APPENDIX: LIMITS AND SCALING OF A HEAT SINK THAT WARMS ITS OWN AIR

1. Model and resistance

Air enters a heat sink at temperature Tᵢ with mass flow m and constant specific heat c. The base is isothermal at T_b > Tᵢ. The flow is steady, and all heat leaving the base passes by convection into this air; radiation, leakage, viscous heating and streamwise conduction are excluded. The heat-transfer coefficient h is uniform and refers to the local mixed-mean air temperature T. The overall surface efficiency η, with 0 < η ≤ 1, is the heat leaving the wetted surface divided by the heat that would leave it if all of it were at T_b. It is the same at every streamwise position.

Let a be the wetted area passed since the inlet and A the total. With C = mc and G = ηhA, the energy balance is

C dT/da = ηh(T_b − T), T(0) = Tᵢ.

Its solution is T_b − T = (T_b − Tᵢ) exp(−ηha/C). The total heat flow is Q = C[T(A) − Tᵢ], so the resistance relative to inlet air, R = (T_b − Tᵢ)/Q, is

R = 1/{C[1 − exp(−N)]}, N = G/C = ηhA/(mc).   (1)

For finite N the exponential is positive, hence R > 1/C. At the floor R = 1/C the air would leave at the base temperature.

2. Dimensional analysis

Written in a/A, the problem contains the parameters C and G alone, both in W/K. With R in K/W there are three quantities and one independent dimension, which leaves two groups:

RC = f(N), f(N) = 1/[1 − exp(−N)].

The function f falls monotonically from infinity to 1. Two inequalities bracket the resistance. From coth y > 1/y with y = N/2, and from exp(N) − 1 > N,

1/G + 1/(2C) < R < 1/G + 1/C.   (2)

3. Small and large N

Small N (little area, low h or high flow). Expansion of f gives

R = 1/G + 1/(2C) + G/(12C²) + …   (3)

The leading term is the convective resistance to air at inlet temperature. The first correction is half the floor: at nearly uniform flux the mean air temperature rise is half the outlet rise.

Large N (much effective area or low flow). The geometric series gives

R = (1/C)[1 + exp(−N) + exp(−2N) + …].   (4)

The excess over the floor dies exponentially with effective area, whereas the floor itself falls as 1/m.

4. Crossovers

Leading terms. The asymptotes 1/G and 1/C meet at N = 1, or A = mc/(ηh). There RC = 1.58.

Two-term forms. Both 1/N + 1/2 and 1 + exp(−N) lie below f. They meet where 1/N − 1/2 = exp(−N), at N* = 1.29. This root is unique, because the difference of the two sides has derivative −1/N² + exp(−N), which is negative for all N > 0. The relative shortfall of the first form grows with N, and that of the second is exp(−2N), which decreases. Using the first below N* and the second above it therefore underestimates R by at most exp(−2N*), or 7.58 %.

The full resistance stays above both two-term forms, following 1/N + 1/2 at small N and 1 + exp(−N) at large N, where it settles onto the floor. All three are plotted as RC against N, so no other parameter has to be fixed; the two forms cross at N* = 1.29.

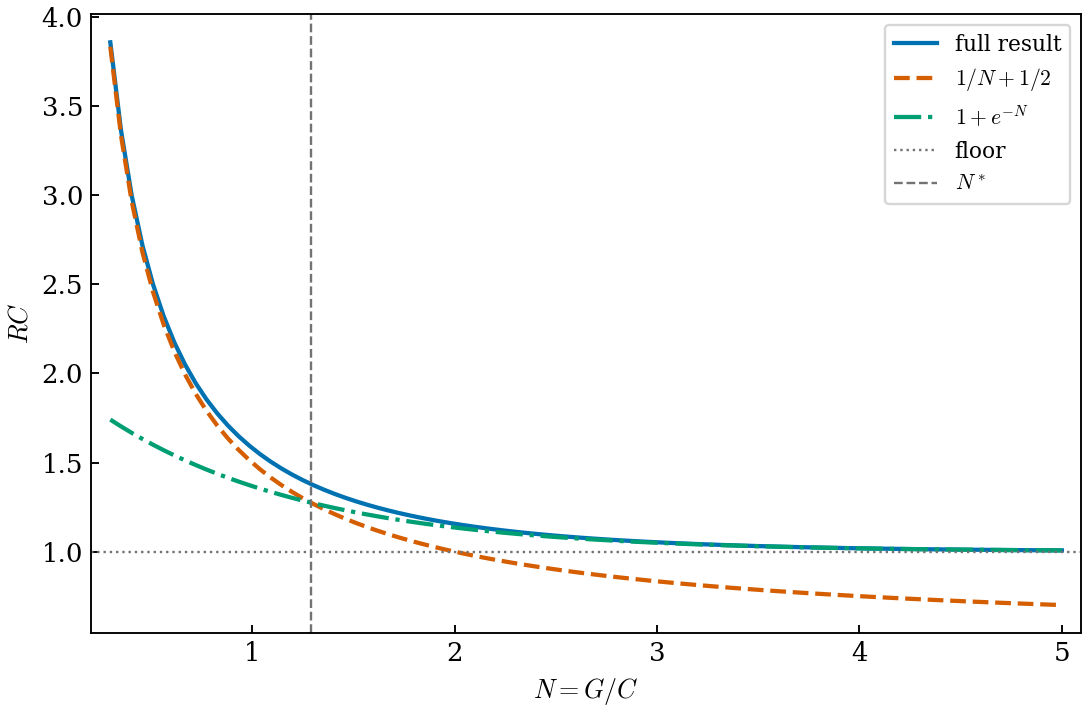

Sensitivity. Differentiation of (1) gives

−∂ln R/∂ln G = s, −∂ln R/∂ln C = 1 − s, s = N/[exp(N) − 1].

Since 1/s is the integral of exp(Nu) over u from 0 to 1, s decreases steadily from 1 to 0. Equal small fractional increases of G and C are equally effective at s = 1/2, where exp(N) = 1 + 2N and N = 1.26. Below this value G is the stronger lever; above it, C is.

Approach to the floor. An excess fraction δ over 1/C requires N = ln(1 + 1/δ). For δ = 10 % this is N = 2.40.

5. Flow rate when h also changes

Let G ∝ mᵖ with 0 ≤ p < 1 and the geometry fixed. Then N ∝ mᵖ⁻¹ and

d ln R/d ln m = −[1 − (1 − p)s].

At low flow N is large, s tends to 0 and R ∝ m⁻¹. At high flow N is small, s tends to 1 and R ∝ m⁻ᵖ for p > 0; for p = 0, R tends to the constant 1/G. The crossover remains at N of order one.

6. Fin area is not the same as effective area

Take n straight fins of thickness t, height L, streamwise length B and conductivity k. Their tips are adiabatic, their two broad faces exchange heat, and conduction runs along the height. At each streamwise position the air temperature is uniform over the height. With unfinned area A₀,

G = h[A₀ + 2nBL tanh(q)/q], q = L√(2h/(kt)).

For small q the fin efficiency tanh(q)/q is 1 − q²/3 + …, and G grows in proportion to the added fin area. For large q,

G = hA₀ + nB√(2hkt)[1 − 2exp(−2q) + …].

The asymptotes of tanh(q), namely q and 1, meet at q = 1, or L = √(kt/(2h)).

Two ways of adding area thus have different limits at fixed m and h. More fins of fixed height make G grow without bound, and R tends to 1/C. Taller fins bring G to the finite value G∞ = hA₀ + nB√(2hkt), and R stops above the floor, at 1/{C[1 − exp(−G∞/C)]}.

In the other parameters, k → ∞ gives η → 1, while k → 0 leaves G = hA₀. As h → 0, η tends to 1, so G/(hA) tends to 1 and, by (3), R grows as 1/(hA). As h → ∞, G diverges although η falls, and R tends to 1/C.

7. Numbers for a small network switch

The switch supplies 0.001 kg/s of air at h = 40 W/(m² K). The remaining inputs are assumed model parameters: c = 1000 J/(kg K), k = 200 W/(m K), n = 10, t = 0.5 mm, B = 50 mm, L = 25 mm, A₀ = 10 cm² and a heat load of 20 W.

The model has A = 260 cm², η = 0.866, C = 1 W/K and G = 0.901 W/K, hence N = 0.901. Equation (1) gives R = 1.68 K/W against a floor of 1 K/W. The base stands 33.7 K above inlet air, of which the outlet air rise accounts for 20 K.

Now multiply fin number and unfinned area together by r, with η, h and m fixed. Resistances are in K/W; "small" denotes the first two terms of (3), "large" the first two of (4).

r | N | R from (1) | small | large
1/4 | 0.225 | 4.9580 | 4.9392 | 1.7983
1 | 0.901 | 1.6839 | 1.6098 | 1.4061
2 | 1.80 | 1.1975 | 1.0549 | 1.1649
4 | 3.60 | 1.0280 | 0.77745 | 1.0272
8 | 7.21 | 1.0007 | 0.63873 | 1.0007

At r = 1 the sensitivity is s = 0.616, above 1/2. Doubling G gives 1.20 K/W; doubling the flow at fixed G gives 1.38 K/W, a smaller reduction. To come within 10 % of the floor at this η and h, the sink needs A = 692 cm².

If the original fins are made taller instead, the crossover height is 35.4 mm and the limiting resistance is 1.30 K/W.

The floor also sets a least flow. For an assumed allowed base rise ΔT = 40 K, no fin area suffices unless m > Q/(cΔT) = 0.500 g/s. With the original sink and G held fixed, (1) requires GΔT/Q = N/[1 − exp(−N)]. Its root is N = 1.32, which corresponds to m = G/(cN) = 0.682 g/s.